# The internal field in trap-limited diffusion

**The result.** An impurity with free concentration $c$ and constant diffusivity $D$ binds to immobile traps of uniform density $N$, one atom to a trap. In local equilibrium with binding constant $K$, the bound concentration obeys $b=Kc(N-b)$. The total concentration $C=c+b$ then satisfies

$$C=c+\frac{KNc}{1+Kc},\qquad s\equiv\frac{dC}{dc}=1+\frac{KN}{(1+Kc)^2}. \tag{1}$$

With internal fields neglected, the total impurity has the diffusivity $D_0=D/s$, which tends to $D_*=D/(1+KN)$ at low loading. The comments below drop the neglect of the field.

**At "traps": the charges.** We model Cu in boron-doped silicon as follows. The free impurity carries charge $+q$, with $q$ the elementary charge. An empty trap is an acceptor of charge $-q$, and the pair is neutral. All species form ideal dilute solutions at uniform temperature $T$. Holes, of density $p$, are nondegenerate and in equilibrium; conduction electrons are omitted, and $0<C<N$. Profiles vary along $x$, and $\psi=q\phi/k_BT$ is the reduced electrostatic potential.

**At "fields neglected": where it enters.** The electrostatic energies of ion and acceptor, $+q\phi$ and $-q\phi$, cancel in the pairing reaction, so (1) holds in a field too. The assumption enters through the flux. With the Einstein relation,

$$\frac{\partial C}{\partial t}=-\frac{\partial J}{\partial x},\qquad J=-D\left(\frac{\partial c}{\partial x}+c\,\frac{\partial\psi}{\partial x}\right). \tag{2}$$

Striking out the second term of $J$ and using $\partial c/\partial x=s^{-1}\,\partial C/\partial x$ gives $J=-D_0\,\partial C/\partial x$.

**The field that was struck out.** The charge density is $q[p+c-(N-b)]=q(p+C-N)$. A free ion adds a positive charge and a bound one cancels a negative charge, so the two count alike. With permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, Poisson's equation and the Boltzmann law for holes read

$$\frac{\varepsilon k_BT}{q^2}\,\frac{\partial^2\psi}{\partial x^2}=-(p+C-N),\qquad p\propto e^{-\psi}. \tag{3}$$

Take the material to be quasi-neutral, $p=N-C$; the condition for this is derived below. Then

$$\frac{\partial\psi}{\partial x}=-\frac1p\frac{\partial p}{\partial x}=\frac{1}{N-C}\frac{\partial C}{\partial x}.$$

The field $-\partial\phi/\partial x$ points down the impurity gradient, so drift assists diffusion.

**The drift term restored.** Insertion in (2) gives $J=-D_{\rm eff}\,\partial C/\partial x$, with

$$D_{\rm eff}=D\left(\frac1s+\frac{c}{N-C}\right)=D_0(1+\delta),\qquad \delta=\frac{cs}{N-C}. \tag{4}$$

Define the loading $\theta=C/N$ and the trap occupancy $\beta=b/N$. Since $1/(1+Kc)=1-\beta$, equation (1) gives $cs=c+b(1-\beta)=N(\theta-\beta^2)$. Hence

$$\delta=\frac{\theta-\beta^2}{1-\theta},\qquad \theta<\delta<\frac{\theta}{1-\theta}. \tag{5}$$

The bounds follow from $0<\beta<\theta$. The first relative correction is therefore $\delta=C/N+O(\theta^2)$, whatever the binding constant. Trapping drops out at this order because drift and diffusion both act on the same free fraction.

**At "low loading": the limit and its slope.** Put $\kappa=KN$ and $f=\kappa/(1+\kappa)$. In these variables (1) becomes

$$\theta=\beta+\frac{\beta}{\kappa(1-\beta)},\qquad s=1+\kappa(1-\beta)^2. \tag{6}$$

To first order $\beta=f\theta$, so $f$ is the bound fraction in the dilute limit, and $s=(1+\kappa)(1-2f^2\theta)$. Equation (4) then yields

$$D_{\rm eff}=D_*\left[1+(2f^2+1)\,\theta+O(\theta^2)\right]. \tag{7}$$

The limit $D_*$ survives. In the slope, $2f^2$ comes from trap saturation and $1$ from the field: the two are of the same order in the loading. As $f<1$, the field term is more than half the saturation term, and it is the larger of the two when $KN<1+\sqrt2$.

**At "quasi-neutral": the length scale.** Add a small ripple $C_1\cos kx$ to a uniform, neutral state. Linearising (3) gives the potential amplitude

$$\psi_1=\frac{C_1}{p\,(1+k^2\lambda^2)},\qquad \lambda=\sqrt{\frac{\varepsilon k_BT}{q^2p}},$$

where $p=N-C$ is the background value and $\lambda$ is the Debye length. By (2) the ripple decays at the rate

$$\Gamma=k^2D_0\left(1+\frac{\delta}{1+k^2\lambda^2}\right). \tag{8}$$

Equation (4) is recovered for $k\lambda\ll1$, and the field correction is halved at the period $2\pi\lambda$.

**The size for dilute Cu.** Take $N$ = 1.0 × 10¹⁵ cm⁻³, $T$ = 300 K and an assumed binding constant $K$ = 1.5 × 10⁻¹⁵ cm³. The figures are those of the model. They are $KN$ = 1.5, $f$ = 0.60 and $D_*/D$ = 0.400. The saturation coefficient is $2f^2$ = 0.72, so the field supplies 58 % of the initial slope in (7).

At finite loading, (6) makes $\beta$ the smaller root of $\kappa\beta^2-(1+\kappa+\kappa\theta)\beta+\kappa\theta=0$, and (4) and (5) give:

| $C$ (cm⁻³) | Saturation, $D_0/D_*-1$ (%) | Field, $\delta$ (%) | $D_0/D$ | $D_{\rm eff}/D$ |
|---|---|---|---|---|
| 1.0 × 10¹² | 0.0720 | 0.100 | 0.4003 | 0.4007 |
| 1.0 × 10¹³ | 0.721 | 1.01 | 0.4029 | 0.4069 |
| 1.0 × 10¹⁴ | 7.32 | 10.7 | 0.4293 | 0.4753 |

In each row the field correction exceeds the saturation correction that $D_0$ retains.

The plot below follows $D_{\rm eff}/D$ and $D_0/D$ up to a loading of one half, with $N$ = 1.0 × 10¹⁵ cm⁻³ and $KN$ = 1.5 held fixed. Both start from $D_*/D$ = 0.400; the rise of $D_0$ is due to trap saturation alone, and the larger gap between $D_0$ and $D_{\rm eff}$ is due to the field. The first-order form (7) gives the initial slope but falls increasingly short of $D_{\rm eff}$ as the loading grows.

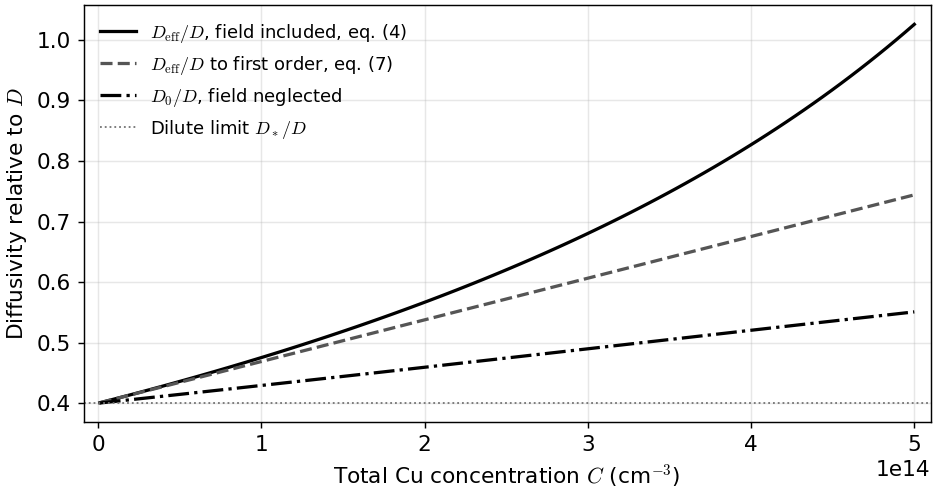

For the middle row, with $\varepsilon_r$ = 11.7 for silicon (compiled value, Ioffe Institute), the Debye length is 130 nm. For a ripple of period 0.1 mm, equation (8) lowers the field correction by a fraction 6.7 × 10⁻⁵ of itself. In the quasi-neutral limit, (5) places the correction at this loading between 1.000 % and 1.010 %, independently of the assumed $K$.